## Appendix: Spatial low-pass law for thermal overlay correction

### Statement and conventions

A wafer of thickness $t$ absorbs the heat flux $q\cos(kx)$, where $k=2\pi/\lambda$ and $\lambda$ is the wavelength of the heating pattern. The wafer is mechanically free. It conducts heat with conductivity $K$ and loses heat to its surroundings at a rate $g$ per unit area and per unit temperature rise. The steady in-plane displacement is $u_x=U\sin(kx)$ with

$$
U(k)=\frac{(1+\nu)\,\alpha\,q}{k\,(K t k^2+g)} ,
$$

where $\alpha$ is the linear expansion coefficient and $\nu$ is Poisson's ratio. The law holds for a thin wafer with weak heat loss, $kt\ll1$ and $gt/K\ll1$. When lateral conduction dominates, $Ktk^2\gg g$, the amplitude falls as $k^{-3}$.

The following conventions are used throughout.

- The $x$ and $y$ axes lie in the wafer plane, and $z$ runs from the lower face, $z=0$, to the upper face, $z=t$. The pattern does not vary along $y$.
- $T$ is the temperature change caused by the modulated flux. A uniform background flux is a separate load, and its effect adds linearly.
- Tensile stress and outward heat loss are positive. A positive $U$ means that material moves away from the hot line at $x=0$.
- The wafer is a cubic crystal with its cube axes along $x$, $y$ and $z$. Its conductivity and expansion are then isotropic. $E$ and $\nu$ are Young's modulus and Poisson's ratio for a pull along a cube axis.

The wafer is treated as unlimited in $x$ and $y$. It carries no external force or moment, either on its faces or on average over a wavelength.

### First derivation: balances integrated over the thickness

**Temperature.** Let $T(x)$ be uniform across the thickness. The heat current in the $x$ direction, per unit length along $y$, is $J=-Kt\,dT/dx$. In a steady state its divergence equals the absorbed flux minus the loss:

$$
-Kt\,\frac{d^2T}{dx^2}+gT=q\cos(kx).
$$

The trial form $T=T_0\cos(kx)$ turns the second derivative into $-k^2T$, which gives

$$
T_0=\frac{q}{Ktk^2+g}.
$$

For $g>0$ the homogeneous solutions are growing and decaying exponentials. They are not periodic, so the periodic temperature is the one just found.

**Stress.** In a thin plate with free faces, set $\sigma_{zz}=0$. The strains are then

$$
\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}+\alpha T,\qquad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}+\alpha T .
$$

The shear stress $\sigma_{xy}$ vanishes by the mirror symmetry $y\to-y$. Force balance along $x$ reads $d(t\sigma_{xx})/dx=0$, so $\sigma_{xx}$ is constant. The wafer carries no external force along $x$, and this constant is zero.

**Transverse strain.** The strains do not depend on $y$. Compatibility of the in-plane strains therefore reduces to $d^2\varepsilon_{yy}/dx^2=0$, which makes $\varepsilon_{yy}$ linear in $x$. Periodicity removes the slope and leaves a constant $e_0$. With $\sigma_{xx}=0$ the transverse stress is

$$
\sigma_{yy}=E(e_0-\alpha T).
$$

The net force along $y$ over one wavelength must vanish. Since $T$ averages to zero, $e_0=0$. The hot stripes cannot lengthen along $y$ relative to the cold ones, and they carry the compressive stress $\sigma_{yy}=-E\alpha T$ where $T>0$.

**Displacement.** Inserting this stress into the first strain relation gives

$$
\frac{du_x}{dx}=\varepsilon_{xx}=\alpha T+\nu\alpha T=(1+\nu)\alpha T .
$$

The term $\nu\alpha T$ is the Poisson expansion that accompanies the transverse compression. By symmetry $u_x(0)=0$, so

$$
u_x(x)=(1+\nu)\alpha T_0\int_0^x\cos(kx')\,dx'
=\frac{(1+\nu)\alpha q}{k(Ktk^2+g)}\sin(kx).
$$

This is the stated law.

**Slope of the law.** Logarithmic differentiation gives

$$
\frac{d\ln U}{d\ln k}=-\frac{3Ktk^2+g}{Ktk^2+g}.
$$

The exponent tends to $-1$ for $Ktk^2\ll g$ and to $-3$ for $Ktk^2\gg g$. Two of the three powers come from lateral heat conduction. The third comes from integrating strain over a shorter distance. The two terms in the denominator are equal at $k_c=\sqrt{g/(Kt)}$, where the exponent is $-2$.

### Second derivation: the field in the cross-section

This route resolves the temperature and displacement in both $x$ and $z$. The flux is absorbed at the upper face, and all heat loss leaves through the lower face. The thin-wafer limit is taken at the end.

**Temperature.** With no heat source in the interior, the steady temperature obeys Laplace's equation. Write $T=f(z)\cos(kx)$. Then

$$
f''=k^2f,\qquad Kf'(t)=q,\qquad Kf'(0)=g f(0).
$$

The first boundary condition supplies the absorbed flux, and the second removes heat from below. The solution is

$$
f(z)=q\,\frac{\cosh kz+\dfrac{g}{Kk}\sinh kz}{Kk\sinh kt+g\cosh kt}.
$$

**A displacement field with no stress in the cross-section.** Let $b$ be a constant to be determined, and try

$$
u_x=\frac{b}{k}f(z)\sin(kx),\qquad u_y=0,\qquad
u_z=\frac{b}{k^2}f'(z)\cos(kx).
$$

Differentiation gives $\varepsilon_{xx}=bT$. Since $f''=k^2f$, it also gives $\varepsilon_{zz}=bT$. The shear strain vanishes because

$$
\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}
=\frac{b}{k}f'\sin(kx)-\frac{b}{k}f'\sin(kx)=0 .
$$

For a cubic crystal with stiffnesses $C_{11}$ and $C_{12}$, the normal stress along $x$ is

$$
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})-(C_{11}+2C_{12})\alpha T .
$$

With the strains above this becomes

$$
\sigma_{xx}=\big[(C_{11}+C_{12})\,b-(C_{11}+2C_{12})\,\alpha\big]T ,
$$

and $\sigma_{zz}$ has the same value. Both vanish for

$$
b=\frac{C_{11}+2C_{12}}{C_{11}+C_{12}}\,\alpha=(1+\nu)\alpha,\qquad
\nu=\frac{C_{12}}{C_{11}+C_{12}} .
$$

The remaining stress is

$$
\sigma_{yy}=-E\alpha T,\qquad
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
$$

It does not vary along $y$, so equilibrium holds everywhere. Both faces are free of traction. Since $\sigma_{yy}$ is proportional to $\cos(kx)$, its net force and its bending moment over one wavelength are zero.

The strain is unique. The difference between two solutions has periodic strain, no thermal load, free faces and no net force or moment. Its elastic energy per wavelength is therefore zero, and a positive definite stiffness then makes its strain zero.

**Thickness average.** The mean of $f$ over the thickness is

$$
\bar f=\frac1t\int_0^t f\,dz
=\frac{q}{kt}\,\frac{\sinh kt+\dfrac{g}{Kk}(\cosh kt-1)}{Kk\sinh kt+g\cosh kt}.
$$

The thickness-averaged displacement amplitude is $\bar U=(1+\nu)\alpha\bar f/k$. Define $s=kt$ and $\gamma=g/(Ktk^2)$, so that $g/(Kk)=\gamma s$. The ratio to the stated law is

$$
\frac{\bar U}{U}=(1+\gamma)\,
\frac{\sinh s+\gamma s(\cosh s-1)}{\sinh s+\gamma s\cosh s}.
$$

As $s\to0$ at fixed $\gamma$, the fraction tends to $1/(1+\gamma)$ and the ratio tends to 1. This recovers the stated law, including its heat-loss term. For $\gamma=0$ the ratio equals 1 at every $s$: without heat loss, the thickness-averaged displacement follows the law even when the wafer is not thin compared with the wavelength.

**Upper face.** Overlay marks on the upper face move with the local amplitude $U_s=(1+\nu)\alpha f(t)/k$. Its ratio to the stated law is

$$
\frac{U_s}{U}=(1+\gamma)\,s\,
\frac{\cosh s+\gamma s\sinh s}{\sinh s+\gamma s\cosh s},
$$

which also tends to 1 as $s\to0$ at fixed $\gamma$. As $s\to0$ at fixed $gt/K=\gamma s^2$ it tends to $1+gt/K$, which gives the condition $gt/K\ll1$ of the stated law. Without heat loss the upper-face amplitude is

$$
U_s=\frac{(1+\nu)\alpha q}{Kk^2}\coth(kt),\qquad
\frac{d\ln U_s}{d\ln k}=-2-\frac{2kt}{\sinh(2kt)} .
$$

The exponent is $-3$ for $kt\to0$ and $-2$ for $kt\to\infty$. The cubic fall at the upper face therefore belongs to the window $g/(Kt)\ll k^2\ll1/t^2$.

### Silicon wafer

Take a silicon wafer 775 µm thick and a heating wavelength of 5 mm. The compiled values are $K=$ 130 W/(m K) (Ioffe Institute), $\alpha=$ 2.6 ppm/K at 293 K (Kaye and Laby Online), and $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). The stiffnesses give $\nu=$ 0.279. These values are held constant over the temperatures considered.

The model assumes a flux amplitude $q=$ 1 W/cm² and a heat-loss coefficient $g=$ 1000 W/(m² K). The amplitudes below are results for this model. Then $kt=$ 0.974 and $\gamma=$ 0.00629. Lateral conduction dominates the heat balance, but $kt$ is not small, so the thickness average and the upper face must be distinguished.

The stated law gives a temperature amplitude of 62.5 mK and a displacement amplitude of 0.165 nm. The cross-section solution gives $\bar U/U=$ 1.0009 for the thickness average and $U_s/U=$ 1.30 for the upper face. An overlay correction at this wavelength thus requires the upper-face formula, while the stated law describes the mean motion of the wafer.

The table applies the same flux amplitude at four wavelengths. The exponent is that of the stated law.

| $\lambda$ (mm) | $kt$ | $\gamma$ | Exponent | $U$ (nm) | $U_s$ (nm) |
|---:|---:|---:|---:|---:|---:|
| 5 | 0.974 | 0.00629 | −2.99 | 0.165 | 0.215 |
| 10 | 0.487 | 0.0251 | −2.95 | 1.30 | 1.40 |
| 20 | 0.243 | 0.101 | −2.82 | 9.67 | 9.90 |
| 50 | 0.0974 | 0.629 | −2.23 | 102 | 103 |

Going from 10 mm to 5 mm lowers $U$ by a factor of 7.85 and $U_s$ by a factor of 6.53. The crossover $k=k_c$ lies at a wavelength of 63.1 mm.

The upper-face amplitude $U_s$ separates from the stated law $U$ towards short wavelengths, where it falls less steeply, while at long wavelengths the two nearly coincide and their common slope becomes gentler through the crossover. Both amplitudes are plotted against the heating wavelength for the silicon wafer, with $t=$ 775 µm, $q=$ 1 W/cm² and $g=$ 1000 W/(m² K) held fixed.

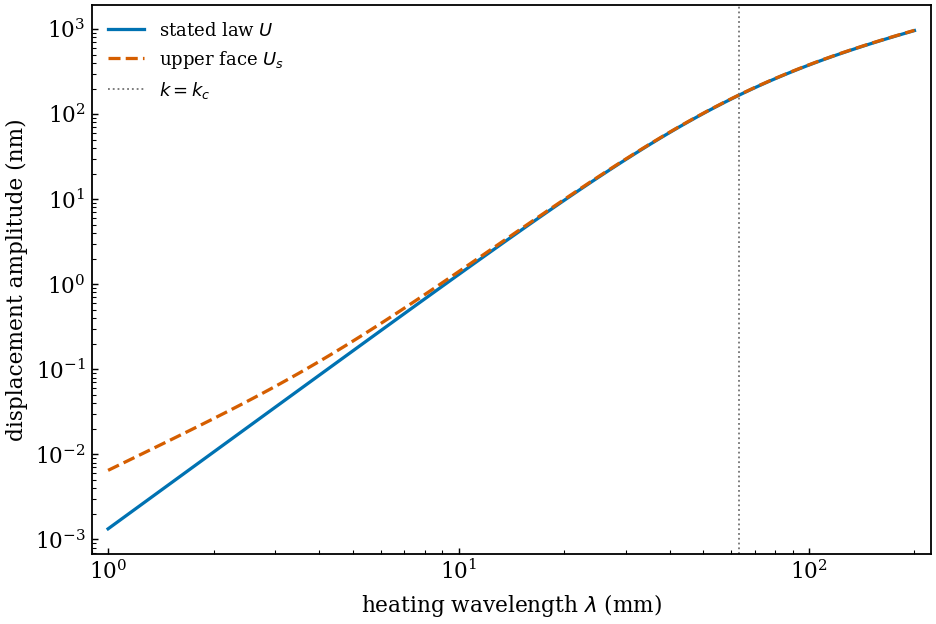

The inverse relation sets the cost of a correction. An upper-face amplitude of 1 nm at 5 mm needs a flux amplitude of 4.65 W/cm². A heater that supplies heat but does not cool must add a uniform flux at least equal to this amplitude, so that the total flux is nowhere negative. In a steady state this uniform flux must leave through the lower face. It raises that face by at least $q/g=$ 46.5 K.

### What each route assumes

Both routes assume a steady state, linear elasticity, constant material parameters, cube axes along the coordinate axes, and a pattern that is periodic in $x$ and uniform in $y$. Both also assume a wafer free to deform, with no net force or moment. Linearity lets each Fourier component of a heating pattern be treated separately.

**The integrated balances** assume that $T$ is uniform across the thickness and that $\sigma_{zz}=0$. They need no statement about the depth at which the flux is absorbed or the face through which heat is lost. Their single displacement amplitude cannot distinguish the upper face from the thickness average.

**The cross-section solution** assumes absorption at the upper face, heat loss at the lower face and no heat source between them. The last condition makes $T$ harmonic, which permits the field with $\sigma_{xx}=\sigma_{zz}=\sigma_{xz}=0$. The wafer must also be free to bend, since $u_z$ varies along $x$. This route places no restriction on $kt$ until the limit $kt\to0$ is taken to recover the stated law with heat loss.